\textbf{Student.} Suppose lock-in detection returned the derivative of the absorption line times the modulation amplitude, whatever the amplitude. Then doubling the amplitude would double the signal without end. But the absorption is bounded, so its Fourier coefficients are bounded too. What replaces the derivative when the modulation is large?

\textbf{Lecturer.} For a Lorentzian line we can calculate the first harmonic at any amplitude and read from it the width and the height of the recorded curve. We need five premises.
\begin{enumerate}
\item All spins see the same field and have the same gyromagnetic ratio, of magnitude $\gamma$, with the moment antiparallel to the spin. Their magnetization obeys the Bloch equations, with the precession term $\gamma\,\mathbf{B}\times\mathbf{M}$ and a single transverse relaxation time $T_2$.
\item The microwave field has amplitude $B_1$ and rotates in the transverse plane, in the sense of the precession, at a fixed angular frequency $\omega$. We work to first order in $B_1$, so there is no saturation, and we treat the equilibrium magnetization $M_0$ as constant over the field range.
\item The longitudinal field is $B(t)=B_s+B_m\cos\omega_m t$, with $B_m>0$. The swept field $B_s$ stays fixed while one point is recorded. The peak-to-peak modulation is $B_{\mathrm{mod}}=2B_m$.
\item The modulation is slow: we take the limit $\omega_m T_2\to0$ at fixed $B_m$ and $T_2$.
\item The detector is linear in the absorptive component of the magnetization, and the lock-in amplifier returns the coefficient of $\cos\omega_m t$ in the Fourier series of the detector output.
\end{enumerate}

\textbf{Student.} None of these says that the line is a Lorentzian.

\textbf{Lecturer.} That follows from them. With $M_+=M_x+iM_y$ and $B_x+iB_y=B_1e^{i\omega t}$, the two transverse Bloch equations combine into
\begin{equation}
\frac{dM_+}{dt}=i\gamma B(t)M_+-\frac{M_+}{T_2}-i\gamma B_1M_z\,e^{i\omega t}.
\label{eq:bloch}
\end{equation}
The torque that changes $M_z$ is a product of $B_1$ and the transverse magnetization, so it is of second order in $B_1$, and premise 2 lets us put $M_z=M_0$. Now define a dimensionless response $G(t)$ by $M_+=-iKG^*e^{i\omega t}$, where $K=\gamma B_1T_2M_0$ and the star denotes the complex conjugate. Insert this in \eqref{eq:bloch}, divide by $-iKe^{i\omega t}/T_2$ and take the conjugate:
\begin{equation}
T_2\frac{dG}{dt}=1-(1+i\xi)\,G,\qquad \xi(t)=\gamma T_2\,[B(t)-B_0],\qquad B_0=\frac{\omega}{\gamma}.
\label{eq:G}
\end{equation}
The component of the magnetization that lags the microwave field by a quarter turn is $K\,\mathrm{Re}\,G$. It is the absorptive one: for constant $G$, the power per volume delivered by the microwave field is $\mathrm{Re}\,(B_1e^{-i\omega t}\,dM_+/dt)=\omega B_1K\,\mathrm{Re}\,G$. At constant $\xi$ the steady solution of \eqref{eq:G} is $G_0=1/(1+i\xi)$, and its real part is the Lorentzian
\begin{equation}
L(\xi)=\mathrm{Re}\,\frac{1}{1+i\xi}=\frac{1}{1+\xi^2}.
\label{eq:L}
\end{equation}
Its half width at half height is $1$ in $\xi$, or $1/(\gamma T_2)$ in field. Measuring both the offset and the modulation amplitude in this half width, we have
\begin{equation}
\xi=x+a\cos\phi,\qquad x=\gamma T_2(B_s-B_0),\qquad a=\gamma T_2B_m,\qquad \phi=\omega_m t.
\label{eq:xa}
\end{equation}

\textbf{Student.} You solved the equation at constant $\xi$, and now you let $\xi$ oscillate. A large modulation carries the field through resonance quickly. Why should the spins keep up?

\textbf{Lecturer.} We can bound the amount by which they fail to. Write $G=G_0+\delta$, with $G_0$ evaluated at the instantaneous $\xi(t)$. Equation \eqref{eq:G} becomes $T_2\,d\delta/dt=-(1+i\xi)\delta-T_2\,dG_0/dt$. Once the initial transient has decayed, its solution is
\begin{equation}
\delta(t)=-\int_{-\infty}^{t}\exp\left[-\frac{1}{T_2}\int_{t'}^{t}\bigl(1+i\xi(t'')\bigr)\,dt''\right]\frac{dG_0}{dt'}\,dt'.
\label{eq:delta}
\end{equation}
The exponential has modulus $e^{-(t-t')/T_2}$, whose integral over $t'$ is $T_2$. The other factor obeys $|dG_0/dt|=|d\xi/dt|/(1+\xi^2)\le a\omega_m$. Hence $|\delta|\le a\omega_mT_2$ at all times. The coefficient of $\cos\phi$ is formed by multiplying by $\cos\phi/\pi$ and integrating over a period, and the integral of $|\cos\phi|$ over a period is $4$. The lag therefore changes the lock-in output, in units of $K$, by at most
\begin{equation}
E=\frac{4}{\pi}\,a\,\omega_mT_2.
\label{eq:E}
\end{equation}
Your objection appears here as the factor $a$: a larger modulation needs a lower frequency to keep the same bound. In the limit of premise 4 the bound vanishes, and the output in units of $K$ is
\begin{equation}
S_1(x,a)=\frac{1}{\pi}\int_0^{2\pi}\frac{\cos\phi\;d\phi}{1+(x+a\cos\phi)^2}.
\label{eq:S1}
\end{equation}
Since $K$ does not depend on $a$, the amplitude that maximizes $S_1$ also maximizes the detected signal.

\textbf{Student.} Then show me the derivative in that integral before we leave it behind.

\textbf{Lecturer.} Expand $L(x+a\cos\phi)$ in powers of $a\cos\phi$. The even powers, multiplied by $\cos\phi$, integrate to zero. For the first and third powers we need the integrals of $\cos^2\phi$ and $\cos^4\phi$ over a period, which are $\pi$ and $3\pi/4$. With the factor $1/3!$ of the Taylor series,
\begin{equation}
S_1=aL'(x)+\frac{a^3}{8}L'''(x)+O(a^5),\qquad L'(x)=-\frac{2x}{(1+x^2)^2}.
\label{eq:small}
\end{equation}
The leading term is the derivative. Its extrema lie at the zeros of $L''=(6x^2-2)/(1+x^2)^3$, that is, at $x=\pm1/\sqrt3$, where $|L'|=3\sqrt3/8$. Converted to field, the distance between the two extrema is
\begin{equation}
B_{pp}=\frac{2}{\sqrt3\,\gamma T_2}.
\label{eq:Bpp}
\end{equation}
We call this the intrinsic peak-to-peak width. The peak-to-peak modulation in units of it is
\begin{equation}
m=\frac{B_{\mathrm{mod}}}{B_{pp}}=\frac{2a/(\gamma T_2)}{2/(\sqrt3\,\gamma T_2)}=\sqrt3\,a.
\label{eq:m}
\end{equation}
So $a$ compares an amplitude with a half width, and $m$ compares two peak-to-peak quantities.

\textbf{Student.} Why not keep more terms of the series and be done?

\textbf{Lecturer.} The Taylor series of $L$ about $x$ has radius of convergence $\sqrt{1+x^2}$, the distance to the poles at $\pm i$. Integrating it term by term is thus justified across the whole line for $a<1$, and we want larger amplitudes as well. An integration by parts in \eqref{eq:S1} holds for every $a$. The boundary term vanishes, and $dL/d\phi=-a\sin\phi\,L'$, so
\begin{equation}
S_1(x,a)=a\int_0^{2\pi}\frac{\sin^2\phi}{\pi}\,L'(x+a\cos\phi)\,d\phi.
\label{eq:avg}
\end{equation}
The weight $\sin^2\phi/\pi$ is nonnegative and has unit integral. Thus $S_1/a$ is an average of copies of the derivative, displaced by up to $\pm a$. This averaging is the modulation broadening.

\textbf{Student.} That describes it, but it is still an integral. How do you evaluate it?

\textbf{Lecturer.} Go back to the complex form \eqref{eq:L}, whose denominator is linear in $\cos\phi$. Define
\begin{equation}
\zeta=1+ix,\qquad w=\sqrt{\zeta^2+a^2},\quad \mathrm{Re}\,w>0,\qquad q=-\frac{ia}{w+\zeta}=-\frac{i(w-\zeta)}{a}.
\label{eq:defs}
\end{equation}
The two forms of $q$ agree because $(w+\zeta)(w-\zeta)=a^2$. For $|q|<1$, adding the geometric series in $qe^{i\phi}$ and in $qe^{-i\phi}$ gives
\begin{equation}
1+2\sum_{n=1}^{\infty}q^n\cos n\phi=\frac{1-q^2}{1+q^2-2q\cos\phi}.
\label{eq:geom}
\end{equation}
Multiplying the two forms of $q$ gives $q^2=-(w-\zeta)/(w+\zeta)$. Therefore $1-q^2=2w/(w+\zeta)$ and $1+q^2=2\zeta/(w+\zeta)$, while $-2q=2ia/(w+\zeta)$. The common factor $2/(w+\zeta)$ cancels on the right of \eqref{eq:geom}, which becomes $w/(\zeta+ia\cos\phi)$. Dividing by $w$,
\begin{equation}
\frac{1}{1+i(x+a\cos\phi)}=\frac{1}{w}\left(1+2\sum_{n=1}^{\infty}q^n\cos n\phi\right).
\label{eq:fourier}
\end{equation}
The real part of the left side is the modulated Lorentzian. The coefficient of $\cos\phi$ in it is $2\,\mathrm{Re}\,(q/w)$, and the second form of $q$ turns this into
\begin{equation}
S_1=\frac{2}{a}\,\mathrm{Re}\left[-i\left(1-\frac{\zeta}{w}\right)\right]=-\frac{2}{a}\,\mathrm{Im}\,\frac{\zeta}{w}.
\label{eq:complex}
\end{equation}

\textbf{Student.} You chose a branch of the square root and assumed $|q|<1$. The other branch would reverse the sign of your answer. What justifies the choice?

\textbf{Lecturer.} First, the branch exists. The number $w^2=1+a^2-x^2+2ix$ has a nonzero imaginary part unless $x=0$, and there it is positive. It is never zero or negative, so one of its roots has a positive real part. Write that root as $w=p+iu$, with $p>0$. The real and imaginary parts of $w^2$ give
\begin{equation}
p^2-u^2=1+a^2-x^2,\qquad pu=x.
\label{eq:parts}
\end{equation}
Next, $|q|^2=|w-\zeta|/|w+\zeta|$, and
\begin{equation}
|w+\zeta|^2-|w-\zeta|^2=4\,\mathrm{Re}\,(w\zeta^*)=4(p+ux)=4p\,(1+u^2)>0.
\label{eq:branch}
\end{equation}
So $|q|<1$ on this branch. On the other branch the same difference is negative, and the series diverges. Convergence fixes the sign.

\textbf{Student.} I accept \eqref{eq:complex}, but I cannot see a width in the imaginary part of a complex square root.

\textbf{Lecturer.} Use $u$ as the variable along the sweep. Substituting $x=pu$ in the first of equations \eqref{eq:parts} gives $p^2(1+u^2)=1+u^2+a^2$, so that
\begin{equation}
p^2=1+\frac{a^2}{1+u^2}.
\label{eq:p}
\end{equation}
Multiply the numerator and the denominator of $\zeta/w$ by $w^*$, and use $x=pu$ and then \eqref{eq:p}:
\begin{equation}
\mathrm{Im}\,\frac{\zeta}{w}=\frac{xp-u}{p^2+u^2}=\frac{u\,(p^2-1)}{p^2+u^2}=\frac{a^2u}{(1+u^2)^2+a^2}.
\label{eq:im}
\end{equation}
The recorded curve therefore has the parametric form
\begin{equation}
S_1=-\frac{2au}{(1+u^2)^2+a^2},\qquad x=u\sqrt{1+\frac{a^2}{1+u^2}}.
\label{eq:param}
\end{equation}
To have it in terms of $x$, note that $p^2+u^2=|w^2|$ and subtract the first of equations \eqref{eq:parts}. Since $u$ has the sign of $x$,
\begin{equation}
u=\mathrm{sgn}(x)\,\sqrt{\frac{\sqrt{A^2+4x^2}-A}{2}},\qquad A=1+a^2-x^2.
\label{eq:u}
\end{equation}
Equations \eqref{eq:param} and \eqref{eq:u} are Wahlquist's closed form for the first harmonic, valid for every $a>0$. The signal is odd in $x$ and positive on the low-field side. As $a\to0$ we have $u\to x$ and $S_1/a\to-2x/(1+x^2)^2$, in agreement with \eqref{eq:small}.

\textbf{Student.} You are about to differentiate with respect to $u$, but the spectrometer sweeps $x$. Could the change of variable create or hide an extremum?

\textbf{Lecturer.} Differentiating $x^2=u^2+a^2u^2/(1+u^2)$ and using $x=pu$ gives
\begin{equation}
\frac{dx}{du}=\frac{1}{p}\left[1+\frac{a^2}{(1+u^2)^2}\right]>0.
\label{eq:mono}
\end{equation}
Also $|x|\ge|u|$, so $x$ runs once through the whole real line as $u$ does. The extrema in $u$ and in $x$ thus correspond one to one. From \eqref{eq:param},
\begin{equation}
\frac{dS_1}{du}=-2a\,\frac{a^2-(1+u^2)(3u^2-1)}{[(1+u^2)^2+a^2]^2}.
\label{eq:dS}
\end{equation}
This vanishes at $u=\pm u_p$, where $u_p>0$ satisfies
\begin{equation}
a^2=(1+u_p^2)(3u_p^2-1).
\label{eq:cond}
\end{equation}
Multiplied out, the condition is $3u_p^4+2u_p^2-(1+a^2)=0$. The two roots for $u_p^2$ have a negative product, so just one is positive:
\begin{equation}
u_p^2=\frac{\sqrt{4+3a^2}-1}{3}.
\label{eq:up}
\end{equation}
The signal vanishes at the centre and far out in both wings, so at every amplitude the curve has one maximum and one minimum. To locate them in field, insert \eqref{eq:cond} in \eqref{eq:p}. This gives $p^2=3u_p^2$, and the extrema lie at $x=\pm x_p$ with
\begin{equation}
x_p=p\,u_p=\sqrt3\,u_p^2=\frac{\sqrt{4+3a^2}-1}{\sqrt3}.
\label{eq:xp}
\end{equation}
Call their separation in field the apparent width, $B_{\mathrm{app}}=2x_p/(\gamma T_2)$. With \eqref{eq:Bpp} and \eqref{eq:m}, the broadening factor is
\begin{equation}
W=\frac{B_{\mathrm{app}}}{B_{pp}}=3u_p^2=\sqrt{4+m^2}-1.
\label{eq:W}
\end{equation}

\textbf{Student.} I would have guessed that the width and the modulation add in quadrature, which would give $\sqrt{1+m^2}$.

\textbf{Lecturer.} The limits of \eqref{eq:W} rule that out. For small $m$ it gives $W=1+m^2/4+O(m^4)$, so the initial broadening is half of what your guess predicts. For large $m$ it gives $W=m-1+O(1/m)$. The apparent width then approaches $B_{\mathrm{mod}}-B_{pp}$, and each extremum lies a distance $B_{pp}/2$ inside the sweep position at which the turning point of the modulation just reaches resonance. Between the limits, $W$ increases steadily with $m$.

\textbf{Student.} So far more modulation just gives more width. Where is the best amplitude?

\textbf{Lecturer.} It is in the height. Let $H=|S_1(x_p,a)|$, so that the peak-to-peak signal is $2H$. By \eqref{eq:cond}, the denominator in \eqref{eq:param} equals $4u_p^2(1+u_p^2)$ at the extremum, and therefore $H=a/[2u_p(1+u_p^2)]$. Square this, eliminate $a^2$ by \eqref{eq:cond} once more, and put $u_p^2=W/3$:
\begin{equation}
H^2=\frac{3u_p^2-1}{4u_p^2(1+u_p^2)}=\frac{9\,(W-1)}{4\,W(W+3)}.
\label{eq:H}
\end{equation}
For small $a$, where $W-1\simeq3a^2/4$, this gives $H\simeq3\sqrt3\,a/8$, the height of the derivative found from \eqref{eq:small}. Because $W$ increases with $a$, we may maximize with respect to $W$:
\begin{equation}
\frac{dH^2}{dW}=\frac{9\,(3-W)(W+1)}{4\,W^2(W+3)^2}.
\label{eq:dH}
\end{equation}
The height rises for $1<W<3$ and falls for $W>3$, tending to zero as $3/(2\sqrt{W})$. Its maximum is at $W=3$, where \eqref{eq:W} requires $m^2=12$, that is, $a=2$. The largest signal thus has
\begin{equation}
a=2,\qquad B_{\mathrm{mod}}=2\sqrt3\,B_{pp}=\frac{4}{\gamma T_2},\qquad B_{\mathrm{app}}=3B_{pp},\qquad H=\frac12.
\label{eq:opt}
\end{equation}
The peak-to-peak modulation is 3.46 times the intrinsic width, and the recorded line is three times too wide.

\textbf{Student.} That took two maximizations in succession. Is there an independent way to see that no field and no amplitude can beat $1/2$?

\textbf{Lecturer.} Apply the inequality of the arithmetic and geometric means twice to the denominator in \eqref{eq:param}:
\begin{equation}
(1+u^2)^2+a^2\;\ge\;2a\,(1+u^2)\;\ge\;4a\,|u|.
\label{eq:amgm}
\end{equation}
It follows that $|S_1|\le1/2$. Equality in the second step needs $|u|=1$, and equality in the first needs $a=1+u^2=2$. Then \eqref{eq:param} gives $|x|=\sqrt3$, three times the value $1/\sqrt3$ for the derivative. You can also check the point in \eqref{eq:complex}. At $x=\sqrt3$ and $a=2$ we have $\zeta=2e^{i\pi/3}$ and $w=\sqrt3+i=2e^{i\pi/6}$, so $S_1=-\sin(\pi/6)=-1/2$.

\textbf{Student.} Could I treat the broadened curve as the derivative of a wider Lorentzian, as though $T_2$ were shorter?

\textbf{Lecturer.} No, and the first moment shows why. For any shift $b$, integration by parts gives $\int xL'(x+b)\,dx=-\int L\,dx=-\pi$, the integrals running over the real line. The first integral converges absolutely, so we may exchange the order of integration in \eqref{eq:avg} and obtain
\begin{equation}
\int_{-\infty}^{\infty}x\,S_1(x,a)\,dx=-\pi a.
\label{eq:moment}
\end{equation}
This moment stays proportional to $a$ however much the line is broadened. The Lorentzian derivative with the same first moment and the same peak positions is $a$ times the derivative of $W/(W^2+x^2)$, and its height is $3\sqrt3\,a/(8W^2)$. At $a=2$ and $W=3$ that is $\sqrt3/12$, smaller than the true height $1/2$ by a factor $2\sqrt3$. No Lorentzian derivative matches the width, the height and the moment of that curve together.

\textbf{Student.} Then I shall record at the largest signal and correct the width afterwards, since I know the modulation and have \eqref{eq:W}.

\textbf{Lecturer.} At that amplitude the correction is ill-conditioned. In field units, \eqref{eq:W} reads $B_{\mathrm{app}}=\sqrt{4B_{pp}^2+B_{\mathrm{mod}}^2}-B_{pp}$. At fixed modulation its sensitivity to the intrinsic width is
\begin{equation}
\frac{\partial B_{\mathrm{app}}}{\partial B_{pp}}=\frac{4}{\sqrt{4+m^2}}-1=\frac{3-W}{W+1}.
\label{eq:sens}
\end{equation}
This vanishes at $W=3$. At the largest signal, a small change of $B_{pp}$ leaves the peak separation unchanged to first order. The same point shows up when you invert the relation. Move $B_{pp}$ to the left side, square, and solve the quadratic $3B_{pp}^2-2B_{\mathrm{app}}B_{pp}+B_{\mathrm{mod}}^2-B_{\mathrm{app}}^2=0$:
\begin{equation}
B_{pp}=\frac{B_{\mathrm{app}}\pm\sqrt{4B_{\mathrm{app}}^2-3B_{\mathrm{mod}}^2}}{3}.
\label{eq:inv}
\end{equation}
By \eqref{eq:W}, $m^2=(W-1)(W+3)$, so the square root equals $|3-W|\,B_{pp}$. The upper sign therefore applies for $a<2$ and the lower sign for $a>2$, and the roots merge at $a=2$. Their product is $(B_{\mathrm{mod}}^2-B_{\mathrm{app}}^2)/3$. If the apparent width exceeds the modulation, one root is negative and the answer is unique. If it is smaller than the modulation, both roots are positive, and one peak separation does not decide between them.

\textbf{Student.} And if I want the width nearly undistorted, how much signal must I give up?

\textbf{Lecturer.} Choose the broadening factor $W$ that you will tolerate. Equations \eqref{eq:W} and \eqref{eq:H} then give the modulation and the fraction of the largest height $H_{\max}=1/2$ that remains:
\begin{equation}
B_{\mathrm{mod}}=B_{pp}\sqrt{(W-1)(W+3)},\qquad \frac{H}{H_{\max}}=3\sqrt{\frac{W-1}{W(W+3)}}.
\label{eq:trade}
\end{equation}
Near $W=1$ the signal grows as the square root of the tolerated excess width. These results hold under the five premises: one homogeneous line with a single $T_2$, a uniform sinusoidal modulation, first order in $B_1$, the slow limit, and linear detection of the absorption. At a finite modulation frequency, each value of $S_1$ is shifted by no more than the bound \eqref{eq:E}.

\textbf{Student.} Then put in numbers, including that bound, for Cr$^{3+}$ in MgO at X band.

\textbf{Lecturer.} Take a model impurity to stand for that centre. We assume the spin Hamiltonian $g\mu_B\,\mathbf{B}\cdot\mathbf{S}$, with an isotropic $g$ and no zero-field or hyperfine terms. All transitions between adjacent levels then coincide, and $\gamma=g\mu_B/\hbar$. We assume $g$ = 2 and $T_2$ = 50 ns, so the numbers that follow belong to the model and are not measured properties of the material. Let the microwave frequency be 9.5 GHz and the modulation frequency 10 kHz.

Then $\gamma/2\pi$ = 28.0 GHz/T, and the resonance lies at $B_0$ = 339 mT. The half width is $1/(\gamma T_2)$ = 0.114 mT, and \eqref{eq:Bpp} gives $B_{pp}$ = 0.131 mT. By \eqref{eq:opt}, the signal is largest at a peak-to-peak modulation of 0.455 mT, where the extrema are 0.394 mT apart. The slowness parameter is $\omega_mT_2$ = 0.00314. Equations \eqref{eq:m}, \eqref{eq:W}, \eqref{eq:H} and \eqref{eq:E} give the following values for four modulations, of which the third is the optimum.

\begin{center}
\begin{tabular}{cccccc}
\hline
$B_{\mathrm{mod}}$ (mT) & $a$ & $W$ & $B_{\mathrm{app}}$ (mT) & $H$ & $E/H$ (\%) \\
\hline
0.050 & 0.220 & 1.04 & 0.136 & 0.139 & 0.63 \\
0.200 & 0.879 & 1.51 & 0.199 & 0.411 & 0.86 \\
0.455 & 2 & 3 & 0.394 & 0.500 & 1.6 \\
1.000 & 4.40 & 6.87 & 0.903 & 0.441 & 4.0 \\
\hline
\end{tabular}
\end{center}

The last column bounds the effect of the lag on the signal, as a percentage of the peak height. The second row already reaches 82.3\% of the largest height, with a broadening factor of 1.51. The fourth row has both a wider line and a smaller signal than the third.

The plot below shows the recorded curve \eqref{eq:complex} against the field offset $B_s-B_0$ for these four modulations, with $g$ = 2 and $T_2$ = 50 ns held fixed. The extrema move apart with each increase of the modulation. The height rises to $H_{\max}=1/2$ at $B_{\mathrm{mod}}$ = 0.455 mT and has fallen back to 0.441 at 1.000 mT.

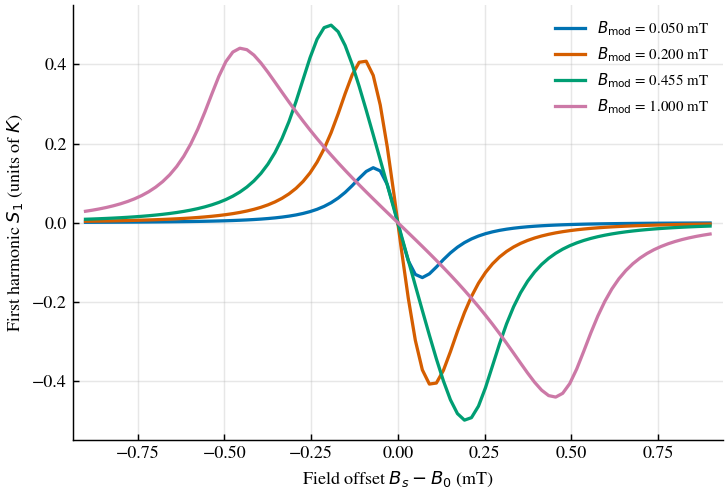

\textbf{Student.} In the fourth row the apparent width is below the modulation, so that reading should be ambiguous.

\textbf{Lecturer.} It is. Equation \eqref{eq:inv} returns 0.131 mT with the lower sign, which is the model's width, and 0.470 mT with the upper sign. A line with $T_2$ = 14.0 ns would show the same peak separation at that modulation. In the first row the apparent width exceeds the modulation, and the single positive root is 0.131 mT. To keep the broadening within 1\% without any correction, \eqref{eq:trade} limits the peak-to-peak modulation to 0.0263 mT, and the signal is then 14.9\% of its largest value.